\section*{Thermal resistance per finger of a periodic multifinger transistor}

\subsection*{Model, conventions and result}

I treat GaN fingers on diamond as a model. Each finger is a hot strip lying directly on a homogeneous, isotropic substrate, so the GaN film and its interface with the diamond are left out. The strip has length $l$ along $x$, the direction in which the fingers repeat with pitch $p$, and width $W$ along the third direction. Depth $y$ is counted downward from the surface, and $x=0$ is the middle of a strip. The substrate has thickness $t$ and a constant thermal conductivity $k$.

The premises are these. The state is steady. Every finger dissipates the same power $P$. The field does not vary along $W$, which means that the end faces are adiabatic. The strip is isothermal, the surface between strips is adiabatic, and the bottom $y=t$ is held at one temperature. I write $\theta$ for the temperature above that of the bottom, so $\theta=\theta_s$ on the strip and $\theta=0$ at $y=t$. By symmetry no heat crosses the planes $x=\pm p/2$, and one cell $|x|<p/2$ suffices. The resistance per finger is $R=\theta_s/P$. With
\begin{equation}
s=\sin\frac{\pi l}{2p},\qquad 0<l<p ,
\label{s}
\end{equation}
the result for $t\gg p$ is
\begin{equation}
R=\frac{t}{kpW}+\frac{1}{\pi kW}\ln\frac1s .
\label{R}
\end{equation}
The first term is the resistance of a slab of cross-section $pW$. The second is the spreading resistance; it vanishes for $l\to p$, where the strips cover the whole surface.

I derive \eqref{R} twice, first by a conformal map and then by a Fourier series and an integral equation. Each route also gives me its own bound on the error at finite $t/p$.

\subsection*{Route A: conformal map}

\textbf{Deep substrate.} I first let the cell extend to infinite depth. With $z=x+iy$ I set
\begin{equation}
\zeta=\sin\frac{\pi z}{p}=\sin\frac{\pi x}{p}\cosh\frac{\pi y}{p}+i\cos\frac{\pi x}{p}\sinh\frac{\pi y}{p}.
\label{map1}
\end{equation}
This maps the half-strip $|x|<p/2$, $y>0$ onto the upper half-plane. The heated strip becomes the segment $|\zeta|<s$ of the real axis. The adiabatic surface and the cell sides become the rest of that axis.

A second sine straightens the field. I define $\omega=u+iv$ by
\begin{equation}
\zeta=s\,\sin\omega,\qquad |u|<\frac{\pi}{2},\quad v>0 .
\label{map2}
\end{equation}
On the heated strip $v=0$. On all adiabatic boundaries $u=\pm\pi/2$ is constant, so by the Cauchy--Riemann equations the normal derivative of $v$ vanishes there. As the imaginary part of an analytic function of $z$, $v$ is harmonic. It therefore has every property required of the temperature drop below the strip, up to a factor. Since $|\zeta+s|+|\zeta-s|=2s\cosh v$, it has the explicit form
\begin{equation}
v(x,y)=\operatorname{arcosh}\frac{|\zeta+s|+|\zeta-s|}{2s}.
\label{v}
\end{equation}

The factor follows from the power. The Cauchy--Riemann equation $\partial v/\partial y=\partial u/\partial x$ gives
\begin{equation}
\int_{-l/2}^{l/2}\frac{\partial v}{\partial y}\bigg|_{y=0}dx=u(l/2)-u(-l/2)=\pi .
\label{flux}
\end{equation}
If the drop is $Cv$, the power is $P=kWC\pi$, hence $C=P/(\pi kW)$ and
\begin{equation}
\theta_s-\theta=\frac{P}{\pi kW}\,v .
\label{drop}
\end{equation}
At large depth $|\zeta|\to\tfrac12e^{\pi y/p}$ and $|\sin\omega|\to\tfrac12e^{v}$. Equation \eqref{map2} then yields
\begin{equation}
v\to\frac{\pi y}{p}+\ln\frac1s .
\label{far}
\end{equation}
The limit does not depend on $x$. For $t\gg p$ the plane $y=t$ is thus isothermal, as the bottom has to be, and \eqref{drop} with \eqref{far} at $y=t$ gives \eqref{R}.

\textbf{Finite thickness.} I now keep $t$ finite and compare the true field with $v$. Let $\tau=\pi t/p$. In the $\zeta$ plane the bottom is the half-ellipse with semi-axes $\cosh\tau$ and $\sinh\tau$. A curve of constant $v$ is a half-ellipse with semi-axes $s\cosh v$ and $s\sinh v$. I define $v_-$ and $v_+$ by
\begin{equation}
s\sinh v_-=\sinh\tau,\qquad s\cosh v_+=\cosh\tau .
\label{vpm}
\end{equation}
The ellipse $v=v_-$ has the other semi-axis $\sqrt{\sinh^2\tau+s^2}\le\cosh\tau$, so it lies inside the image of the bottom. The ellipse $v=v_+$ has the other semi-axis $\sqrt{\cosh^2\tau-s^2}\ge\sinh\tau$, so it encloses that image. On the bottom, therefore, $v_-\le v\le v_+$.

Let $h=1-\theta/\theta_s$ for the true field. It is 0 on the strip and 1 on the bottom. The functions $v-v_-h$ and $v_+h-v$ are harmonic and bounded, nonnegative on strip and bottom, and without normal derivative elsewhere. By the maximum principle they are nonnegative throughout the cell. Both vanish on the strip, so their derivatives along $y$ are nonnegative there. I integrate these over the strip, with \eqref{flux} for $v$ and
\begin{equation}
\int_{-l/2}^{l/2}\frac{\partial h}{\partial y}\bigg|_{y=0}dx=\frac{P}{kW\theta_s}=\frac{1}{kWR},
\end{equation}
and obtain
\begin{equation}
v_-\le\pi kWR\le v_+ .
\label{bracket}
\end{equation}

The value from \eqref{R} lies in the same interval. Solving \eqref{vpm} gives
\begin{equation}
e^{v_-}=\frac{\sinh\tau+\sqrt{\sinh^2\tau+s^2}}{s}\le\frac{e^{\tau}}{s}\le\frac{\cosh\tau+\sqrt{\cosh^2\tau-s^2}}{s}=e^{v_+}.
\end{equation}
The left numerator is at least $2\sinh\tau$ and the right one at most $2\cosh\tau$. With $\ln a\le a-1$ the length of the interval obeys
\begin{equation}
v_+-v_-\le\ln\coth\tau\le\coth\tau-1=\frac{2}{e^{2\pi t/p}-1}.
\label{errA}
\end{equation}
Route A thus proves that \eqref{R} misses the finite-thickness resistance by at most $1/(\pi kW)$ times the right side of \eqref{errA}.

\subsection*{Route B: Fourier series and integral equation}

\textbf{Surface temperature from the flux.} Here I use no complex potential. Let $q(x)$ be the heat flux leaving the strip downward. It is even in $x$ and zero outside the strip, and $\int q\,dx=P/W$. With
\begin{equation}
g_n=\frac{2\pi n}{p},\qquad q_n=\int_{-l/2}^{l/2}q(x)\cos(g_nx)\,dx ,
\end{equation}
separation of variables gives a field that vanishes at $y=t$:
\begin{equation}
\theta=\frac{P(t-y)}{kpW}+\sum_{n\ge1}A_n\frac{\sinh g_n(t-y)}{\cosh g_nt}\cos g_nx .
\end{equation}
At the surface $-k\,\partial\theta/\partial y=P/(pW)+k\sum A_ng_n\cos g_nx$. The Fourier series of $q$ is $P/(pW)+(2/p)\sum q_n\cos g_nx$. Hence $A_n=2q_n/(pkg_n)=q_n/(\pi kn)$, and
\begin{equation}
\theta(x,0)=\frac{Pt}{kpW}+\frac{1}{\pi k}\sum_{n\ge1}\frac{\tanh g_nt}{n}\,q_n\cos g_nx .
\label{surf}
\end{equation}

\textbf{The kernel.} For $t\gg p$ I set $\tanh g_nt=1$. I write $\alpha=2\pi x/p$ and $\alpha'=2\pi x'/p$. To sum the series I give each term the factor $e^{-n\eta}$ with $\eta=2\pi y/p$, which is its decay with depth in a deep substrate:
\begin{equation}
\sum_{n\ge1}\frac{e^{-n\eta}\cos n\beta}{n}=-\frac12\ln\left(1-2e^{-\eta}\cos\beta+e^{-2\eta}\right).
\label{sum}
\end{equation}
This is the real part of $-\ln(1-e^{-\eta+i\beta})$. For $\eta\to0$ it becomes $-\ln|2\sin(\beta/2)|$. Half the sum of the results for $\beta=\alpha-\alpha'$ and $\beta=\alpha+\alpha'$ is
\begin{equation}
\sum_{n\ge1}\frac{\cos n\alpha\cos n\alpha'}{n}=-\frac12\ln\bigl(2|\cos\alpha-\cos\alpha'|\bigr).
\label{kernel}
\end{equation}
The isothermal condition now asks for a flux $q$ whose integral with this kernel is constant on the strip.

\textbf{Solution.} I describe the strip by an angle $\varphi$ through
\begin{equation}
\sin\frac{\pi x}{p}=s\sin\varphi,\qquad |\varphi|\le\frac{\pi}{2}.
\label{phi}
\end{equation}
Then $\cos\alpha=1-2s^2\sin^2\varphi=1-s^2+s^2\cos2\varphi$, and the difference of two cosines picks up a factor $s^2$:
\begin{equation}
\cos\alpha-\cos\alpha'=s^2(\cos2\varphi-\cos2\varphi').
\end{equation}
I insert this in \eqref{kernel} and use \eqref{kernel} once more, with $2\varphi$ and $2\varphi'$ as its angles:
\begin{equation}
-\frac12\ln\bigl(2|\cos\alpha-\cos\alpha'|\bigr)=\ln\frac1s+\sum_{m\ge1}\frac{\cos2m\varphi\cos2m\varphi'}{m}.
\label{diag}
\end{equation}
A flux spread evenly over $\varphi$, that is $q\,dx=(P/\pi W)\,d\varphi$, removes every term of the last sum, because $\int_{-\pi/2}^{\pi/2}\cos2m\varphi'\,d\varphi'=0$. What remains is a constant. The strip is isothermal, and \eqref{surf} becomes
\begin{equation}
\theta_s=\frac{Pt}{kpW}+\frac{P}{\pi kW}\ln\frac1s ,
\end{equation}
which is \eqref{R} again. Differentiating \eqref{phi} gives the flux itself:
\begin{equation}
q(x)=\frac{P}{pW}\,\frac{\cos(\pi x/p)}{\sqrt{s^2-\sin^2(\pi x/p)}} .
\label{q}
\end{equation}
It diverges at the strip edges, but its integral is finite.

\textbf{Finite thickness.} I restore the factors $\tanh g_nt$ and set $f_n=q_nW/P$. Multiplying \eqref{surf} by $q$ and integrating over an isothermal strip gives
\begin{equation}
\pi kW\left(R-\frac{t}{kpW}\right)=S_t[f],\qquad S_t[f]=\sum_{n\ge1}\frac{\tanh g_nt}{n}\,f_n^2 .
\label{S}
\end{equation}
Among all fluxes of the same power the isothermal one makes $S_t$ least. To see this I add to it a change of zero total power. The cross term is a constant temperature times that zero power, and the quadratic term is a sum of squares with positive weights.

Let $f$ belong to the isothermal flux at finite $t$, and $\bar f$ to \eqref{q}, for which $S_\infty[\bar f]=\ln(1/s)$. Then
\begin{equation}
S_t[f]\le S_t[\bar f]\le S_\infty[\bar f]=\ln\frac1s .
\end{equation}
In the other direction $\ln(1/s)\le S_\infty[f]$. By the maximum principle the strip is the hottest part of the cell, so its flux is nowhere negative and $|f_n|\le1$. Together these give
\begin{equation}
0\le\ln\frac1s-S_t[f]\le\sum_{n\ge1}\frac{1-\tanh g_nt}{n}<\frac{2}{e^{4\pi t/p}-1}.
\label{errB}
\end{equation}
The last step uses $1-\tanh a<2e^{-2a}$ and $1/n\le1$, which leaves a geometric series. Route B thus shows that \eqref{R} is an upper bound on $R$ at any thickness, and its error bound has twice the exponent of \eqref{errA}.

\textbf{Cross-check.} The two routes must also agree away from the surface. Taking the field of the flux \eqref{q} from \eqref{sum} and subtracting it from $\theta_s$, I get for the drop in \eqref{drop}
\begin{equation}
v=\frac{\pi y}{p}+\ln\frac1s+\frac{1}{2\pi}\int_{-\pi/2}^{\pi/2}\ln\left(1-2e^{-\eta}\cos(\alpha-\alpha')+e^{-2\eta}\right)d\varphi' .
\end{equation}
I evaluated this integral at an interior point and compared it with the closed form \eqref{v}; the values agree.

\subsection*{What each route assumes}

Both routes share the premises of the model: steady conduction, constant isotropic $k$, equal power in all fingers, no variation along $W$, an isothermal strip, an adiabatic surface between strips and an isothermal bottom. Beyond these they differ.

\begin{itemize}
\item Route A needs a plane harmonic field, so that an analytic function can carry it, and boundaries on which either $u$ or $v$ is constant. The isothermal strip enters at the start, as the line $v=0$. The condition $t\gg p$ enters when the plane $y=t$ is taken as a line of constant $v$. The error bound rests on the maximum principle.
\item Route B needs a periodic cell, so that the cosines separate the field, and superposition of the temperatures due to the flux. The isothermal strip enters late, as the integral equation for $q$. The condition $t\gg p$ enters when $\tanh g_nt$ is replaced by 1. The error bound rests on the least value of $S_t$ and on a flux without negative parts.
\end{itemize}

Equation \eqref{surf} also holds for a prescribed flux that is even in $x$, for which the strip temperature may vary along $x$. Map \eqref{map2} is tied to the isothermal strip.

\subsection*{Numbers for the model}

I take $l=$ 0.5 µm, $p=$ 20 µm, $W=$ 400 µm, $t=$ 100 µm and $P=$ 2 W per finger. For the diamond substrate of the model I use an assumed conductivity of 1500 W/(m K). The slab term is 8.33 K/W and the spreading term 1.72 K/W, so $R=$ 10.1 K/W. The strip is then 20.1 K above the bottom.

With all else fixed, the pitch changes the terms as follows.

\begin{center}
\begin{tabular}{cccc}
$p$ (µm) & slab term (K/W) & spreading term (K/W) & $R$ (K/W)\\
\hline
10 & 16.7 & 1.35 & 18.0\\
20 & 8.33 & 1.72 & 10.1\\
40 & 4.17 & 2.09 & 6.25
\end{tabular}
\end{center}

The slab term falls with $p$ while the spreading term rises. The derivative of \eqref{R} decides between them:
\begin{equation}
\frac{\partial R}{\partial p}=-\frac{1}{kWp^2}\left(t-\frac l2\cot\frac{\pi l}{2p}\right).
\label{dR}
\end{equation}
Because $a\cot a<1$ for $0<a<\pi/2$, the subtracted term is smaller than $p/\pi$. A wider pitch therefore lowers $R$ whenever $t\ge p/\pi$, which covers the condition $t\gg p$.

The thermal resistance per finger from \eqref{R} is plotted with its two terms against the pitch $p$, for $l=$ 0.5 µm, $W=$ 400 µm, $t=$ 100 µm and $k=$ 1500 W/(m K). At narrow pitch $R$ nearly follows the falling slab term. Towards the wide end the two terms cross, and beyond that point spreading makes up the larger part of $R$, which is still falling.

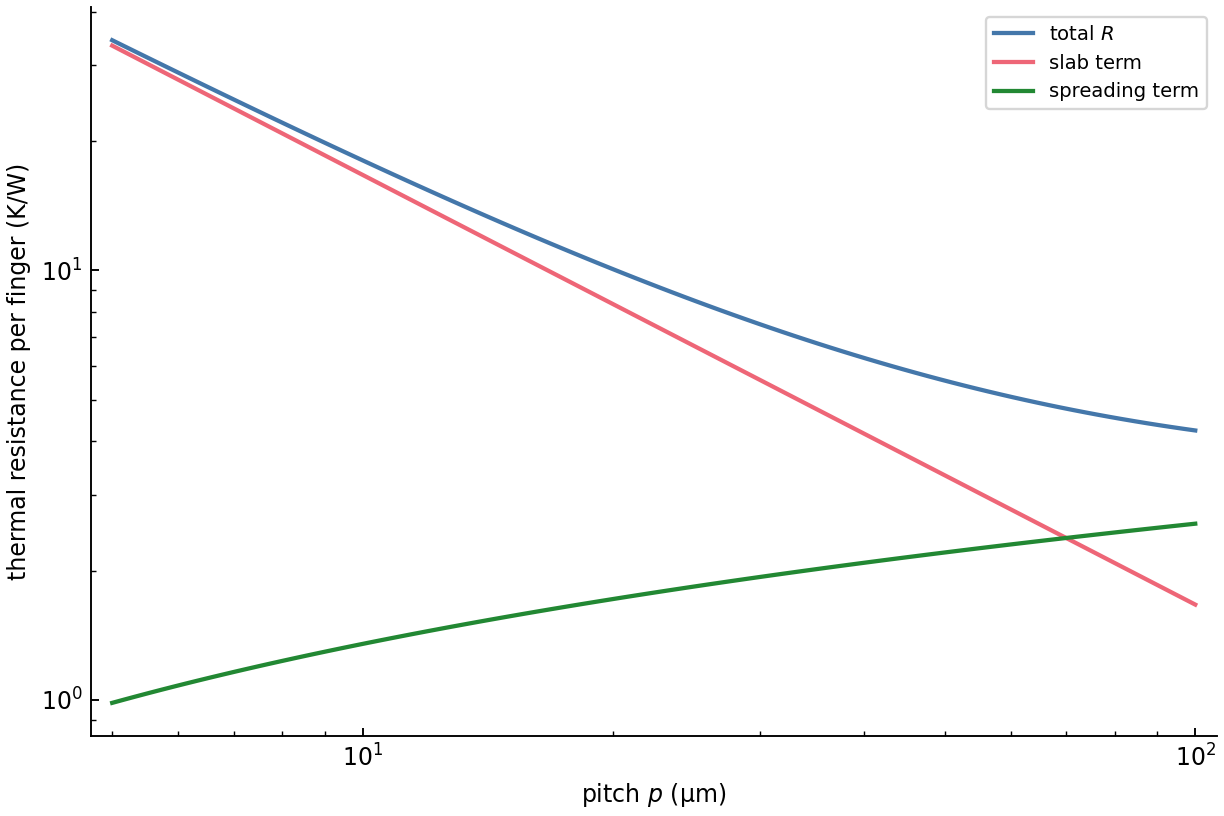

Both error bounds are largest at the widest pitch of the table. There \eqref{errA} allows an error of 1.6 × 10⁻⁷ K/W and \eqref{errB} one of 2.4 × 10⁻¹⁴ K/W.

Since $R\propto1/k$, the same strips on a homogeneous GaN substrate follow by scaling. With the compiled lattice thermal conductivity of wurtzite GaN at 300 K, 210 W/(m K) (Toher 2017), taken as isotropic, I get $R=$ 71.8 K/W at the pitch of 20 µm.